Dear colleague,

When a wall saturates with precursor, the relative loss of growth at the bottom of a blind hole falls as the square of the vacant fraction of its surface sites, provided the gas in the hole is shallowly depleted. I build this result for you in eight problems, the last of which applies it to a model of HfB₂ deposition from Hf(BH₄)₄.

My premises are these. The process is steady and isothermal. One precursor, of number density $n$, reacts on the walls and not in the gas, and its by-products neither adsorb nor hinder transport. The hole is straight, has depth $L$, and keeps its shape during growth. The density is uniform over each cross-section, and the precursor moves along the depth $x$ by diffusion with a constant coefficient $D$. The mouth, $x=0$, is held at the density $n_0$.

Each reacted molecule adds the same volume of film, so the growth rate is proportional to $r$, the number of molecules consumed per unit wall area and time. I define the relative loss of growth at the bottom as

$$\ell=1-\frac{r(n(L))}{r(n_0)},$$

so that the step coverage is $1-\ell$.

## Problem 1. The saturating wall

*Molecules of mean speed $\bar v$ strike the wall with the flux $n\bar v/4$. They stick with probability $\beta$ on a vacant site and rebound from an occupied one. There are $N_s$ sites per unit area. An adsorbed molecule does not desorb, but turns into film at the rate $\nu$ and thereby frees its site. Find $r(n)$ and the reaction order.*

**Solution.** Let $\theta$ be the occupied fraction and put $k=\beta\bar v/4$. In the steady state adsorption balances conversion, $kn(1-\theta)=N_s\nu\theta$. With $K=k/(N_s\nu)$ this gives

$$\theta=\frac{Kn}{1+Kn},\qquad r=\frac{kn}{1+Kn}. \tag{1}$$

The reaction order is the logarithmic slope

$$m=\frac{d\ln r}{d\ln n}=\frac{1}{1+Kn}=1-\theta .$$

The vacant fraction therefore appears twice. It scales the probability that a collision consumes a molecule, which is $\beta(1-\theta)$, and it equals the fractional change of growth per fractional change of density. For the values at the mouth I write

$$s=Kn_0,\qquad \theta_0=\frac{s}{1+s},\qquad m_0=\frac{1}{1+s},\qquad r_0=r(n_0).$$

## Problem 2. The balance in the hole

*Derive the equation for the density and make it dimensionless. Until Problem 6, let the side wall react and the floor be inert, so that $\ell$ refers to the foot of the side wall.*

**Solution.** Let the cross-section have area $S$ and perimeter $\Pi$, and define $d=4S/\Pi$. For a circular hole $d$ is the diameter; for a long trench of width $w$ it is $2w$. Diffusion brings $SD\,n''\,dx$ molecules per unit time into a slice of thickness $dx$, and the wall of the slice removes $\Pi r\,dx$. Hence

$$D\frac{d^2n}{dx^2}=\frac{4}{d}\,\frac{kn}{1+Kn}.$$

From here on a prime denotes a derivative with respect to $\xi=x/L$. With $u=n/n_0$ the problem becomes

$$u''=\phi^2\frac{u}{1+su},\qquad u(0)=1,\quad u'(1)=0,\qquad \phi^2=\frac{4kL^2}{dD}. \tag{2}$$

The Thiele modulus $\phi$ is built from the rate constant $k$ of the bare wall. To separate the strength of the sink from its shape, I introduce the local growth rate relative to that at the mouth, $G=r/r_0$:

$$u''=2\delta\,G(u),\qquad G(u)=\frac{(1+s)u}{1+su},\qquad \delta=\frac{\phi^2}{2(1+s)}. \tag{3}$$

The function $G$ increases with $u$, from $G(0)=0$ to $G(1)=1$.

## Problem 3. The quadratic law

*Find the depletion at the bottom, $\Delta=1-u(1)$, and the loss $\ell$, both to first order in $\delta$.*

**Solution.** To this order we may put $G=1$ on the right of (3). Two integrations with the boundary conditions of (2) give

$$u=1-\delta\,(2\xi-\xi^2),\qquad \Delta\simeq\delta . \tag{4}$$

The depletion thus carries one factor $1/(1+s)$, because the covered wall consumes a smaller share of the molecules that strike it.

The loss follows from the depletion without approximation:

$$\ell=1-G(1-\Delta)=\frac{\Delta}{1+s-s\Delta}=\frac{m_0\Delta}{1-\theta_0\Delta}. \tag{5}$$

For small $\Delta$ this is $m_0\Delta$, which supplies a second factor $1/(1+s)$, because growth on the covered wall responds weakly to the density. Together the two factors give

$$\boxed{\;\ell\simeq\ell_0=m_0\delta=\frac{\phi^2}{2(1+Kn_0)^2}\;} \tag{6}$$

If $\phi^2/2\ll1$, a wall with the same $k$ and with $K=0$ is also shallowly depleted, and saturation then lowers the loss by the factor $(1+Kn_0)^2$.

Since $r_0=kn_0/(1+s)$, you can also write (6) as

$$\ell_0=m_0\,\frac{2r_0L^2}{dDn_0}.$$

In this form the surface chemistry enters through two quantities that you can take from a flat sample under the conditions of the mouth: the consumption rate $r_0$, and the slope $m_0$ of the logarithm of growth rate against the logarithm of precursor pressure.

## Problem 4. What shallow depletion requires

*Bound the error of (6) for arbitrary $s$. Decide whether a small value of $\ell_0$ is enough to justify it.*

**Solution.** Integration by parts gives $\int_0^1\xi u''\,d\xi=u'(1)+\Delta$. With (3) this becomes

$$\Delta=2\delta\int_0^1\xi\,G(u(\xi))\,d\xi-u'(1), \tag{7}$$

where the last term vanishes for the inert floor. A non-negative density has $u''\ge0$, so $u'(1)=0$ implies $u'\le0$ throughout the hole. The growth rate then lies between its values at the two ends, $1-\ell\le G\le1$, and (7) yields

$$\delta\,(1-\ell)\le\Delta\le\delta. \tag{8}$$

The right side of (5) increases with $\Delta$, so $\Delta\le\delta$ bounds $\ell$ from above when $\theta_0\delta<1$. From below, (5) and (8) give $\ell\ge m_0\Delta\ge\ell_0(1-\ell)$. Hence

$$\frac{1}{1+\ell_0}\le\frac{\ell}{\ell_0}\le\frac{1}{1-\theta_0\delta}\qquad(\theta_0\delta<1). \tag{9}$$

Because $\ell_0\le\delta$ and $\theta_0<1$, the ratio $\ell/\ell_0$ lies between $1/(1+\delta)$ and $1/(1-\delta)$ for any $s$ when $\delta<1$. The condition for the quadratic law is therefore

$$\delta=\frac{\phi^2}{2(1+Kn_0)}\ll1,$$

and $\phi$ itself may be large.

A small $\ell_0$ is not enough. Since $\Delta\le1$, the left inequality of (8) demands $\ell\ge1-1/\delta$. If you hold $\delta=2$ and let $s$ grow, $\ell_0$ tends to zero while the true loss stays at or above one half.

## Problem 5. The next order

*Find the first correction to (6), and check it against the wall without saturation.*

**Solution.** Near the mouth value, $G=1-m_0(1-u)+O((1-u)^2)$. Insert the profile (4) into this expansion and use (7):

$$\Delta=\delta-2m_0\delta^2\int_0^1\xi\,(2\xi-\xi^2)\,d\xi+O(\delta^3)=\delta-\frac56\,m_0\delta^2+O(\delta^3).$$

Expanding (5) as $\ell=m_0\Delta\,(1+\theta_0\Delta+\dots)$ then gives

$$\ell=\ell_0\left[1+\frac{6s-5}{6(1+s)}\,\delta+O(\delta^2)\right]. \tag{10}$$

The negative part of the correction comes from the reduced consumption deep in the hole, and the positive part from the rise of the reaction order as the density falls. For small $\delta$, equation (6) overestimates the loss when $s<5/6$ and underestimates it when $s>5/6$.

For $s=0$, equation (2) is linear and has the solution $u=\cosh[\phi(1-\xi)]/\cosh\phi$. Its loss is

$$\ell=1-\frac{1}{\cosh\phi}=\frac{\phi^2}{2}-\frac{5\phi^4}{24}+\dots, \tag{11}$$

in agreement with (10) at $\delta=\phi^2/2$.

## Problem 6. A growing floor, and any depletion

*Let the floor react by the same law as the side wall. Find the change in (6) and (9), and reduce the full problem to one integral.*

**Solution.** The diffusive flux arriving at the floor must equal its consumption, $-D\,dn/dx=r$ at $x=L$. In the scaled variables,

$$-u'(1)=2\delta\,b\,(1-\ell),\qquad b=\frac{d}{4L}.$$

The profile still decreases with depth. The last term of (7) now adds $2\delta b(1-\ell)$ to the depletion, so (8) holds with $\delta$ replaced by $(1+2b)\delta$. The bounds (9) follow as before, with both $\delta$ and $\ell_0$ multiplied by $1+2b$, and the leading loss is

$$\ell\simeq\left(1+\frac{d}{2L}\right)\frac{\phi^2}{2(1+Kn_0)^2}. \tag{12}$$

The floor changes the prefactor and leaves the quadratic dependence intact.

For arbitrary depletion and $s>0$, define

$$F(u)=\frac{u}{s}-\frac{\ln(1+su)}{s^2},\qquad \frac{dF}{du}=\frac{u}{1+su}.$$

Multiplying the differential equation (2) by $u'$ shows that $u'^2-2\phi^2F(u)$ is independent of depth. Evaluate this constant at the floor, where $u=u_b=1-\Delta$, and integrate $d\xi=du/u'$ over the hole with $u'$ negative:

$$\int_{u_b}^{1}\frac{du}{\sqrt{2\phi^2\,[F(u)-F(u_b)]+\left(\dfrac{\phi^2b\,u_b}{1+su_b}\right)^2}}=1. \tag{13}$$

The root $u_b$ of this equation, inserted in (5), gives what I call the full solution. Setting $b=0$ recovers the inert floor.

## Problem 7. The density for a prescribed loss

*Find a mouth density that guarantees $\ell\le\ell_*$, with $0<\ell_*<1$, when the floor grows.*

**Solution.** Put $\sigma=1+s$ and $P=(1+2b)\phi^2/2$. The upper bound of (9), with the floor included, reads

$$\ell\le\frac{P}{\sigma^2-(\sigma-1)P}$$

as long as the denominator is positive. It suffices to make that denominator at least $P/\ell_*$. The resulting quadratic in $\sigma$ has one positive root, so the sufficient condition is

$$1+Kn_0\ge\frac12\left[P+\sqrt{P^2+4P\left(\frac{1}{\ell_*}-1\right)}\,\right]. \tag{14}$$

The leading law (12) would instead ask for $1+Kn_0\ge\sqrt{P/\ell_*}$, to which (14) reduces as $\ell_*\to0$ at fixed $P$.

## Problem 8. HfB₂ from Hf(BH₄)₄

*Take a temperature of 500 K, a precursor mass $M$ of 237.9 amu and a hole of aspect ratio $A=L/d$ equal to 20. Find the loss at several precursor pressures, and a pressure that keeps it within 1 %.*

**Solution.** I model your trench-like hole as a circular blind hole with an assumed diameter of 100 nm, which makes it 2000 nm deep. I assume that the precursor is an ideal gas and obeys the rate law (1). For this temperature I assume a bare-wall sticking probability $\beta$ of 0.01 and a saturation constant $K_p=K/(k_BT)$ of 10 Pa⁻¹, so that $s=K_pp$ at the mouth pressure $p$. All the results below belong to this model and are not measured properties of HfB₂ growth.

For transport I take Knudsen's coefficient for a long circular tube, $D=d\bar v/3$, with $\bar v=\sqrt{8k_BT/(\pi M)}$. It presumes diffuse rebound from the wall and a mean free path far longer than $d$. With an assumed hard-sphere diameter $a$ of 0.7 nm, the mean free path in the pure precursor, $k_BT/(\sqrt2\,\pi a^2p)$, is 1600 times $d$ at 20 Pa, the highest pressure I tabulate.

The mean speed is 211 m/s, so $k$ is 0.527 m/s and $D$ is 0.0703 cm²/s. The speed and the diameter cancel from the modulus,

$$\phi^2=3\beta A^2,$$

which equals 12. The floor factor $1+2b$ is 1.025. Equations (3), (6) and (13) give the following values.

| $p$ (Pa) | $s$ | $\delta$ | $\ell_0$ (%) | Full $\ell$, inert floor (%) | Full $\ell$, growing floor (%) |
|---|---|---|---|---|---|
| 0.5 | 5 | 1 | 16.7 | 33.7 | 35.0 |
| 2 | 20 | 0.286 | 1.36 | 1.83 | 1.89 |
| 10 | 100 | 0.0594 | 0.0588 | 0.0625 | 0.0641 |
| 20 | 200 | 0.0299 | 0.0149 | 0.0153 | 0.0157 |

In the first row the depletion is not shallow, and the full loss with an inert floor is 2.02 times $\ell_0$. At 10 Pa it exceeds $\ell_0$ by a relative amount of 6.19 %, within the limit of 6.25 % set by (9).

You can separate the two effects of saturation at 10 Pa, keeping the floor inert. A wall with the same $k$ and no saturation would lose 93.7 % by (11). A first-order wall with the reduced constant $k/(1+s)$ has the same growth rate at the mouth as the saturating wall; by (11), with $\phi^2$ replaced by $2\delta$, it loses 5.66 %. This first improvement comes from the reduced depletion. The saturating wall, whose growth is also less sensitive to that depletion, loses 0.0625 %. The overall gain is 1500, which is less than the value 1.0 × 10⁴ of $(1+s)^2$, because the unsaturated reference has $\phi^2/2>1$ and its loss cannot exceed unity.

The quadratic law shows directly between the last two rows, where both depletions are shallow. Raising the pressure from 10 to 20 Pa increases the growth rate at the mouth by 0.50 %, while it divides the loss on the growing floor by 4.08; equation (12) predicts a factor of 3.96.

For the prescribed loss of 1 %, the leading law (12) asks for 2.38 Pa. There $(1+2b)\delta$ is 0.248, and the full solution loses 1.29 %, which misses the target. Condition (14) asks for 2.69 Pa, where the full solution loses 0.990 %. In this model, any precursor pressure that satisfies (14) gives you a step coverage of at least 99 % on the floor of the hole.

The mouth pressure $p$ runs from 0.5 to 20 Pa in the figure, which shows the loss on the growing floor at fixed $\phi^2$ of 12 and $K_p$ of 10 Pa⁻¹: the curves are the quadratic law (12) and the upper bound (9) with the floor included, and the points are the full solutions found above. The points lie between the two curves, which are far apart at low pressure and merge as the depletion becomes shallow. The bound falls to the prescribed loss of 1 % at 2.69 Pa, the pressure of condition (14), whereas the quadratic law reaches it too early, at 2.38 Pa.

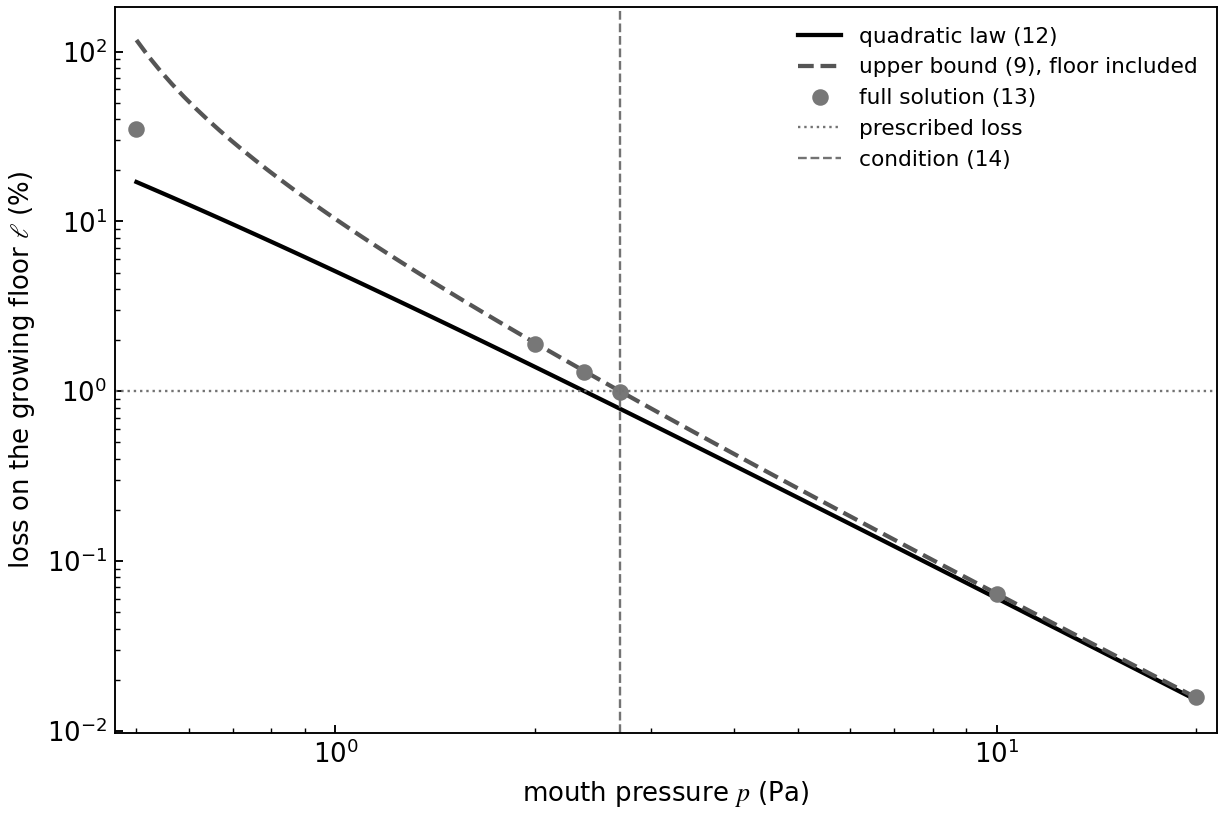

